# Ladder operators as spherical tensors and the coupled form of one-body operators

## 1. Premises and conventions

**Shell.** There are $2j+1$ orthonormal one-particle states $|jm\rangle$ with one radial function; $j$ is an integer or a half-integer. Set $\hbar=1$ and use Condon–Shortley phases:

$$j_\pm|jm\rangle=\lambda_\pm(m)\,|j,m\pm1\rangle,\qquad \lambda_\pm(m)=\sqrt{j(j+1)-m(m\pm1)} .$$

**Fermions.** With Greek letters labelling the states, $\{a_\alpha,a^\dagger_\beta\}=\delta_{\alpha\beta}$ and $\{a_\alpha,a_\beta\}=0$.

**One-body operators.** A one-particle matrix $f$ within the shell defines

$$\hat f=\sum_{\alpha\beta}f_{\alpha\beta}\,a^\dagger_\alpha a_\beta . \tag{1}$$

The choice $f=1$ gives the particle number $N$; $f=\mathbf j$ gives the angular momentum $\mathbf J$ of the shell.

**Spherical tensors.** The $2k+1$ operators $T^k_q$ form a tensor of rank $k$ if

$$[J_z,T^k_q]=q\,T^k_q,\qquad [J_\pm,T^k_q]=\sqrt{k(k+1)-q(q\pm1)}\;T^k_{q\pm1}. \tag{2}$$

The spherical components of a vector are $J_0=J_z$ and $J_{\pm1}=\mp J_\pm/\sqrt2$.

**Coupling.** Two tensors are coupled with Clebsch–Gordan coefficients:

$$[A^{k_1}B^{k_2}]^k_q=\sum_{q_1q_2}\langle k_1q_1\,k_2q_2|kq\rangle\,A^{k_1}_{q_1}B^{k_2}_{q_2}. \tag{3}$$

Since $[\mathbf J,AB]=[\mathbf J,A]B+A[\mathbf J,B]$, the commutator acts on products as a total angular momentum acts on product states. Hence (3) has rank $k$, whether or not $A$ and $B$ commute.

**3j symbols.** They are defined by

$$\langle k_1q_1\,k_2q_2|kq\rangle=(-1)^{k_1-k_2+q}\sqrt{2k+1}\begin{pmatrix}k_1&k_2&k\\ q_1&q_2&-q\end{pmatrix}. \tag{4}$$

Exchanging two columns, or reversing all projections, multiplies the symbol by $(-1)^{k_1+k_2+k}$.

**Wigner–Eckart theorem.** For a one-particle tensor $f^k_q$, reduced matrix elements are normalised by

$$\langle jm|f^k_q|jm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j\\ -m&q&m'\end{pmatrix}\langle j\|f^k\|j\rangle . \tag{5}$$

## 2. The ladder operators are tensors of rank j

The identity $[AB,C]=A\{B,C\}-\{A,C\}B$ gives

$$[a^\dagger_\alpha a_\beta,a^\dagger_\nu]=\delta_{\beta\nu}\,a^\dagger_\alpha,\qquad [a^\dagger_\alpha a_\beta,a_\nu]=-\delta_{\alpha\nu}\,a_\beta .$$

Multiply by $f_{\alpha\beta}$ and sum:

$$[\hat f,a^\dagger_\nu]=\sum_\alpha f_{\alpha\nu}\,a^\dagger_\alpha,\qquad [\hat f,a_\nu]=-\sum_\beta f_{\nu\beta}\,a_\beta . \tag{6}$$

**Creation operators.** Take $f=j_z$ and $f=j_\pm$ in the first relation:

$$[J_z,a^\dagger_m]=m\,a^\dagger_m,\qquad [J_\pm,a^\dagger_m]=\lambda_\pm(m)\,a^\dagger_{m\pm1}.$$

This is (2) with $k=j$. The $a^\dagger_m$ form a tensor of rank $j$.

**Annihilation operators.** The second relation gives

$$[J_z,a_m]=-m\,a_m,\qquad [J_\pm,a_m]=-\lambda_\pm(m\mp1)\,a_{m\mp1}.$$

This differs from (2) in the projection and in a sign. Replace $m$ by $-m$ and use $\lambda_\pm(-m\mp1)=\lambda_\pm(m)$, which follows from $(-m\mp1)(-m)=m(m\pm1)$:

$$[J_z,a_{-m}]=m\,a_{-m},\qquad [J_\pm,a_{-m}]=-\lambda_\pm(m)\,a_{-(m\pm1)}.$$

A phase that alternates with $m$ absorbs the remaining sign. Define

$$\tilde a_m=(-1)^{j+m}\,a_{-m}. \tag{7}$$

The exponent is an integer, and $-(-1)^{j+m}=(-1)^{j+m\pm1}$. Therefore

$$[J_z,\tilde a_m]=m\,\tilde a_m,\qquad [J_\pm,\tilde a_m]=\lambda_\pm(m)\,\tilde a_{m\pm1}.$$

The $\tilde a_m$ form a tensor of rank $j$. These relations leave an overall factor free; (7) fixes it for everything below.

## 3. Coupled form of a one-body tensor

**Step 1: couple.** Insert (7) in (3) and call the projection of the second factor $-m'$:

$$[a^\dagger\tilde a]^k_q=\sum_{mm'}(-1)^{j-m'}\langle jm\;j,-m'|kq\rangle\;a^\dagger_m a_{m'},\qquad k=0,1,\dots,2j. \tag{8}$$

**Step 2: reorder the 3j symbol.** In (5), reverse all projections and then exchange the last two columns. Each operation gives $(-1)^{2j+k}$. The exponent is an integer, so the two signs cancel. With (4),

$$\begin{pmatrix}j&k&j\\ -m&q&m'\end{pmatrix}=\begin{pmatrix}j&j&k\\ m&-m'&-q\end{pmatrix}=\frac{(-1)^q}{\sqrt{2k+1}}\,\langle jm\;j,-m'|kq\rangle .$$

**Step 3: collect the phases.** The coefficient vanishes unless $q=m-m'$, and then $(-1)^{j-m+q}=(-1)^{j-m'}$. Equation (5) becomes

$$\langle jm|f^k_q|jm'\rangle=\frac{\langle j\|f^k\|j\rangle}{\sqrt{2k+1}}\,(-1)^{j-m'}\langle jm\;j,-m'|kq\rangle . \tag{9}$$

**Step 4: sum.** Put (9) in (1). The sum over $m$ and $m'$ is (8). Writing $F^k_q$ for $\hat f^k_q$,

$$\boxed{F^k_q=\frac{\langle j\|f^k\|j\rangle}{\sqrt{2k+1}}\;[a^\dagger\tilde a]^k_q} \tag{10}$$

This is an operator identity within the shell, valid for every particle number.

**Completeness.** The Clebsch–Gordan coefficients form an orthogonal matrix, so (8) inverts to

$$a^\dagger_m a_{m'}=(-1)^{j-m'}\sum_{kq}\langle jm\;j,-m'|kq\rangle\,[a^\dagger\tilde a]^k_q .$$

Every operator of the form (1) is thus a linear combination of the $(2j+1)^2$ operators (8).

**Equivalent operators.** Each rank occurs once in (8). Two nonzero one-body tensors of equal rank are therefore proportional within the shell. By (10), the factor is the ratio of their one-particle reduced elements.

## 4. Rank 0, rank 1 and holes

The two symbols needed are

$$\begin{pmatrix}j&0&j\\ -m&0&m\end{pmatrix}=\frac{(-1)^{j-m}}{\sqrt{2j+1}},\qquad \begin{pmatrix}j&1&j\\ -m&0&m\end{pmatrix}=\frac{(-1)^{j-m}\,m}{\sqrt{j(j+1)(2j+1)}} .$$

Compare (5) with $\langle jm|1|jm\rangle=1$ and $\langle jm|j_z|jm\rangle=m$:

$$\langle j\|1\|j\rangle=\sqrt{2j+1},\qquad \langle j\|\mathbf j\|j\rangle=\sqrt{j(j+1)(2j+1)} . \tag{11}$$

Then (10) gives, with $j>0$ in the second relation,

$$[a^\dagger\tilde a]^0_0=\frac{N}{\sqrt{2j+1}},\qquad [a^\dagger\tilde a]^1_q=\sqrt{\frac{3}{j(j+1)(2j+1)}}\;J_q . \tag{12}$$

**Traces.** Set $m'=m$ in (9), use $(-1)^{j-m}=\sqrt{2j+1}\,\langle jm\;j,-m|00\rangle$ and sum over $m$. Orthogonality gives $\operatorname{tr}f^k_q=0$ for $k>0$.

**Holes.** From $a_\alpha a^\dagger_\beta=\delta_{\alpha\beta}-a^\dagger_\beta a_\alpha$,

$$\sum_{\alpha\beta}f_{\beta\alpha}\,a_\alpha a^\dagger_\beta=\operatorname{tr}f-\hat f . \tag{13}$$

For $f=1$ this counts the holes. For $k>0$ it equals $-F^k_q$: a tensor summed over the holes is minus the tensor summed over the particles.

## 5. Orbital and spin double tensors

Take an $l$ shell of electrons with states $|m\sigma\rangle$, $s=\tfrac12$ and $\sigma=\pm\tfrac12$. The total orbital momentum $\mathbf L$ acts on $m$, and the total spin $\mathbf S$ acts on $\sigma$. Section 2 applies to each index separately. Hence $a^\dagger_{m\sigma}$ and

$$\tilde a_{m\sigma}=(-1)^{l+m+s+\sigma}\,a_{-m,-\sigma}$$

have rank $l$ with respect to $\mathbf L$ and rank $s$ with respect to $\mathbf S$. Couple the orbital indices to rank $x$ and the spin indices to rank $y=0$ or $1$:

$$W^{xy}_{\xi\eta}=\sum_{mm'\sigma\sigma'}\langle lm\,lm'|x\xi\rangle\langle s\sigma\,s\sigma'|y\eta\rangle\;a^\dagger_{m\sigma}\tilde a_{m'\sigma'} .$$

Let $f^x$ be an orbital tensor and $g^y$ a spin tensor. The matrix element of their product factorises, and (9) applies to each factor:

$$\widehat{f^x_\xi g^y_\eta}=\frac{\langle l\|f^x\|l\rangle\,\langle s\|g^y\|s\rangle}{\sqrt{(2x+1)(2y+1)}}\;W^{xy}_{\xi\eta}. \tag{14}$$

The prefactor does not depend on $\xi$ or $\eta$. It therefore also links $[f^xg^y]^r_\rho$ to the tensor of rank $r$ under $\mathbf L+\mathbf S$,

$$W^{(xy)r}_\rho=\sum_{\xi\eta}\langle x\xi\,y\eta|r\rho\rangle\,W^{xy}_{\xi\eta}.$$

**The d shell.** For the 3d electrons of Fe, Co or Ni, $l=2$. By (11), the reduced elements of $1$ and $\mathbf l$ in orbital space are $\sqrt5$ and $\sqrt{30}$. Those of $1$ and $\mathbf s$ in spin space are $\sqrt2$ and $\sqrt{3/2}$.

**Spin–orbit operator.** Since $\langle1\xi\;1,-\xi|00\rangle=(-1)^{1-\xi}/\sqrt3$, one has $\mathbf l\cdot\mathbf s=-\sqrt3\,[l^1s^1]^0_0$. Write $Z=\widehat{\mathbf l\cdot\mathbf s}$ for its sum over the electrons.

**Magnetic dipole operator.** Define $\mathbf t=\mathbf s-3\mathbf n(\mathbf n\cdot\mathbf s)$, with $\mathbf n$ the unit position vector, and $\mathbf T=\hat{\mathbf t}$. This vector is built from $\mathbf s$ and the traceless part of $n_un_v$, where $u,v$ are Cartesian indices. It is therefore proportional to $[C^2s^1]^1$, where $C^2$ is the rank-2 spherical harmonic normalised to $C^2_0=(3\cos^2\theta-1)/2$.

The coefficient of $s_z$ in $t_z$ is $-2C^2_0$, and $\langle20\,10|10\rangle=-\sqrt{2/5}$. Thus $t_q=\sqrt{10}\,[C^2s^1]^1_q$.

The state $m=2$ has angular density proportional to $\sin^4\theta$. In it $\langle\cos^2\theta\rangle=1/7$ and $\langle C^2_0\rangle=-2/7$. The corresponding 3j symbol in (5) is $\sqrt{2/35}$, so $\langle2\|C^2\|2\rangle=-\sqrt{10/7}$.

Equation (14) now gives:

| Operator | Ranks $x,y$ | Coupled form |
|---|---|---|
| $N$ | 0, 0 | $\sqrt{10}\;W^{00}_{00}$ |
| $L_z$ | 1, 0 | $2\sqrt5\;W^{10}_{00}$ |
| $S_z$ | 0, 1 | $\sqrt{5/2}\;W^{01}_{00}$ |
| $Z$ | 1, 1 | $-\sqrt{15}\;W^{(11)0}_0$ |
| $T_z$ | 2, 1 | $-\sqrt{10/7}\;W^{(21)1}_0$ |

A second form of $t_z$ follows from the rank-2 tensor

$$Q_{uv}=\tfrac12(l_ul_v+l_vl_u)-2\delta_{uv}.$$

Within the shell, $n_un_v-\tfrac13\delta_{uv}$ is proportional to $Q_{uv}$ (Section 3). In the state $m=2$ their $zz$ components are $\tfrac17-\tfrac13=-\tfrac4{21}$ and $2$. The factor is $-\tfrac2{21}$, so

$$t_z=\tfrac27\sum_uQ_{zu}s_u . \tag{15}$$

## 6. Dichroism sum rules at the L edges

**Further premises.**

1. The initial state has a full 2p shell. Its valence part is arbitrary, pure or mixed; $\langle\cdots\rangle$ denotes its expectation value.
2. The transitions counted are electric-dipole transitions from 2p to 3d, with one radial integral for all final states.
3. Each final state has a definite core-hole angular momentum: $\tfrac32$ at the edge $L_3$, $\tfrac12$ at the edge $L_2$. The label $e=3,2$ names the edge.
4. Polarisation $q=+1,0,-1$ raises the electron's $m$ by $q$. The strength $I^e_q$ is the squared dipole matrix element summed over all final states of edge $e$.

**Dipole operator.** Let $b_\kappa$ annihilate a core electron, with $\kappa=(\gamma,\sigma)$ and orbital projection $\gamma$. By the Wigner–Eckart theorem, and up to a common factor that sets the unit of strength, the one-particle dipole matrix is

$$(d_q)_{m\sigma,\gamma\sigma'}=\langle1\gamma\,1q|lm\rangle\,\delta_{\sigma\sigma'},\qquad l=2 .$$

Let $\mathbf c$ be the orbital momentum of a core electron. The operator $\mathbf c\cdot\mathbf s$ equals $\tfrac12$ on the $2p_{3/2}$ level and $-1$ on the $2p_{1/2}$ level. The projectors on these levels are

$$P_3=\tfrac23(1+\mathbf c\cdot\mathbf s),\qquad P_2=\tfrac13(1-2\,\mathbf c\cdot\mathbf s).$$

They satisfy $P_3+P_2=1$ and $P_3-2P_2=2\,\mathbf c\cdot\mathbf s$. The operator that excites edge $e$ is $D=\sum_{\beta\kappa}(d_qP_e)_{\beta\kappa}\,a^\dagger_\beta b_\kappa$.

**Closure.** The sum over final states gives $I^e_q=\langle D^\dagger D\rangle$. This contains terms $\langle b^\dagger_\kappa a_\alpha a^\dagger_\beta b_{\kappa'}\rangle$, which equal $\delta_{\kappa\kappa'}\langle a_\alpha a^\dagger_\beta\rangle$ because the core is full. With $P_e^2=P_e$ and (13),

$$I^e_q=\sum_{\alpha\beta}(M^e_q)_{\beta\alpha}\langle a_\alpha a^\dagger_\beta\rangle=\operatorname{tr}M^e_q-\langle\hat M^e_q\rangle,\qquad M^e_q=d_qP_e\,d_q^\dagger . \tag{16}$$

Each strength is thus the expectation value of a one-body operator of the d shell, subtracted from a constant. It remains to resolve $M^e_q$ into double tensors.

**Sums over polarisation.** Treat $q$ as the projection of an auxiliary angular momentum $\mathbf p$ of magnitude 1. The coefficients in $d_q$ then project the product space of $\mathbf c$ and $\mathbf p$ on its $l=2$ subspace, where $\mathbf l=\mathbf c+\mathbf p$. Denote the projected operator by a bar. For any core operator $X$,

$$\sum_qd_qXd_q^\dagger=\overline{X},\qquad \sum_qq\;d_qXd_q^\dagger=\overline{Xp_z}.$$

The $l=2$ states are symmetric under exchange of $\mathbf c$ and $\mathbf p$. Hence

$$\overline1=1,\qquad \overline{c_u}=\overline{p_u}=\tfrac12l_u .$$

By the same symmetry, $\overline{c_up_v}$ is symmetric in $u$ and $v$. Its Cartesian trace is $\overline{\mathbf c\cdot\mathbf p}=\tfrac12(6-2-2)=1$. Its traceless part has rank 2 and so equals $\chi\,Q_{uv}$ for some constant $\chi$. The state $m=2$ has $\gamma=q=1$, and its $zz$ element reads $1=\tfrac13+2\chi$. Thus

$$\overline{c_up_v}=\tfrac13(\delta_{uv}+Q_{uv}).$$

The four combinations of edges and polarisations follow, the last with (15):

$$\sum_q(M^3_q+M^2_q)=1,\qquad \sum_qq\,(M^3_q+M^2_q)=\tfrac12l_z,$$

$$\sum_q(M^3_q-2M^2_q)=\mathbf l\cdot\mathbf s,\qquad \sum_qq\,(M^3_q-2M^2_q)=\tfrac23\left(s_z+\tfrac72t_z\right).$$

**Sum rules.** Define the isotropic strength $A_e=I^e_{+1}+I^e_0+I^e_{-1}$ and the circular dichroism $\Delta_e=I^e_{+1}-I^e_{-1}$. The first of the four matrices has trace 10. The other three contain a nonzero rank and are traceless. With $n_h$ the number of 3d holes, (16) and the table give

$$A_3+A_2=10-\langle N\rangle=n_h,$$

$$\Delta_3+\Delta_2=-\tfrac12\langle L_z\rangle=-\sqrt5\,\langle W^{10}_{00}\rangle,$$

$$A_3-2A_2=-\langle Z\rangle=\sqrt{15}\,\langle W^{(11)0}_0\rangle,$$

$$\Delta_3-2\Delta_2=-\tfrac23\langle S_z\rangle-\tfrac73\langle T_z\rangle=-\tfrac{\sqrt{10}}3\langle W^{01}_{00}\rangle+\tfrac{\sqrt{70}}3\langle W^{(21)1}_0\rangle .$$

Express the magnetic moments in units of $\mu_B$, with the spin $g$ factor set to two: $\mu_L=-\langle L_z\rangle$ and $\mu_S=-2\langle S_z\rangle$. Division by the first rule removes the unit of strength:

$$\mu_L=2n_h\,\frac{\Delta_3+\Delta_2}{A_3+A_2},\qquad \mu_S-7\langle T_z\rangle=3n_h\,\frac{\Delta_3-2\Delta_2}{A_3+A_2}, \tag{17}$$

$$B\equiv\frac{A_3}{A_3+A_2}=\frac23-\frac{\langle Z\rangle}{3n_h}. \tag{18}$$

Here $B$ is the branching ratio. Equations (17) and (18) hold under premises 1–4, whatever the interactions among the valence electrons.

## 7. Illustration: a model d shell with the spin moment of nickel

**Model.** The spin moment of fcc Ni is 0.57 $\mu_B$ per atom (compiled value, Ekholm 2018). Assign all of it to the 3d shell and take $z$ along it. The remaining parameters are assumed:

- hole number $n_h$ = 1.5;
- spin–orbit alignment $\varepsilon_1$ = 0.05;
- axial distortion of the hole distribution $\varepsilon_2$ = 0.02.

The results below are therefore those of the model.

Take a mixture of determinants in which the state $(m,\sigma)$ is empty, independently of the others, with probability

$$h_{m\sigma}=\left(\frac{n_h}{10}+\frac{\mu_S\,\sigma}{5}\right)\left[1+2\varepsilon_1m\sigma+\varepsilon_2(m^2-2)\right].$$

These probabilities lie between 0.0865 and 0.236, so the mixture exists. In it $\langle a_\alpha a^\dagger_\beta\rangle=h_\alpha\delta_{\alpha\beta}$.

**Expectation values.** Over $m=-2,\dots,2$, odd powers of $m$ sum to zero, while $\sum m^2=10$, $\sum(m^2-2)=0$ and $\sum(m^2-2)^2=14$. Hence $\sum h_{m\sigma}=n_h$ and $2\sum\sigma h_{m\sigma}=\mu_S$, as required. Equations (13) and (15) give

$$\mu_L=\sum m\,h_{m\sigma}=2\varepsilon_1\mu_S,\qquad -\langle Z\rangle=\sum m\sigma\,h_{m\sigma}=\varepsilon_1n_h,$$

$$-\langle T_z\rangle=\tfrac27\sum(m^2-2)\,\sigma\,h_{m\sigma}=\tfrac25\,\varepsilon_2\mu_S .$$

**Strengths.** Evaluate (16) directly, without the sum rules:

$$I^e_q=\sum_{m\sigma}h_{m\sigma}\,\langle1\gamma\,1q|lm\rangle^2\,(P_e)_{\gamma\sigma,\gamma\sigma},\qquad \gamma=m-q .$$

The diagonal elements of $P_3$ and $P_2$ are $\tfrac23(1+\gamma\sigma)$ and $\tfrac13(1-2\gamma\sigma)$.

| Edge | $I_{+1}$ | $I_0$ | $I_{-1}$ | $A$ | $\Delta$ |
|---|---|---|---|---|---|
| $L_3$ | 0.3909 | 0.3290 | 0.3051 | 1.0250 | 0.0859 |
| $L_2$ | 0.1303 | 0.1570 | 0.1877 | 0.4750 | -0.0574 |

**Reading the sum rules.**

- The isotropic strengths add to 1.50, the hole number.
- The dichroism has opposite signs at the two edges. The remainder $\Delta_3+\Delta_2$ = 0.0285 gives, by (17), an orbital moment of 0.0570 $\mu_B$. This equals $2\varepsilon_1\mu_S$.
- The branching ratio is $B$ = 0.683. By (18), $\langle Z\rangle$ = −0.0750, which equals $-\varepsilon_1n_h$.
- The combination $\Delta_3-2\Delta_2$ = 0.201 gives $\mu_S-7\langle T_z\rangle$ = 0.602. This equals $\mu_S(1+\tfrac{14}5\varepsilon_2)$ and exceeds the spin moment by 5.6 %.

The excess is the contribution of the double tensor $W^{(21)1}_0$, for which $\langle T_z\rangle$ = −0.00456. Adding $7\langle T_z\rangle$ returns the spin moment put into the model, 0.57 $\mu_B$.

The spin sum rule gives the true spin moment only at $\varepsilon_2=0$ and departs from it linearly on either side, while the orbital moment is unaffected by the distortion. The figure shows the two results of (17), together with $\mu_S$, against $\varepsilon_2$ at fixed $\mu_S$ = 0.57 $\mu_B$, $n_h$ = 1.5 and $\varepsilon_1$ = 0.05. The vertical line marks the case tabulated above, $\varepsilon_2$ = 0.02.

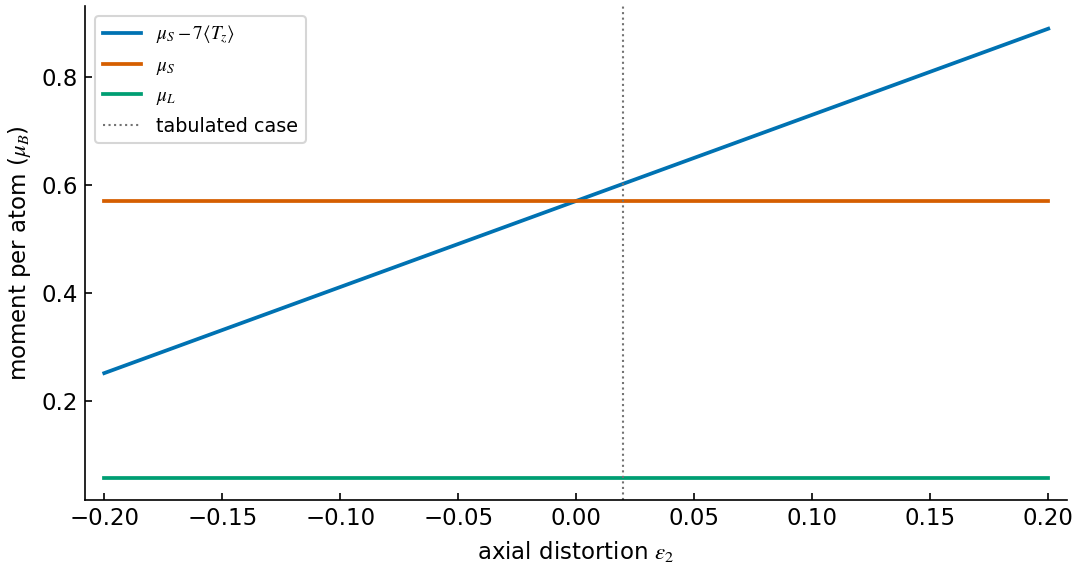

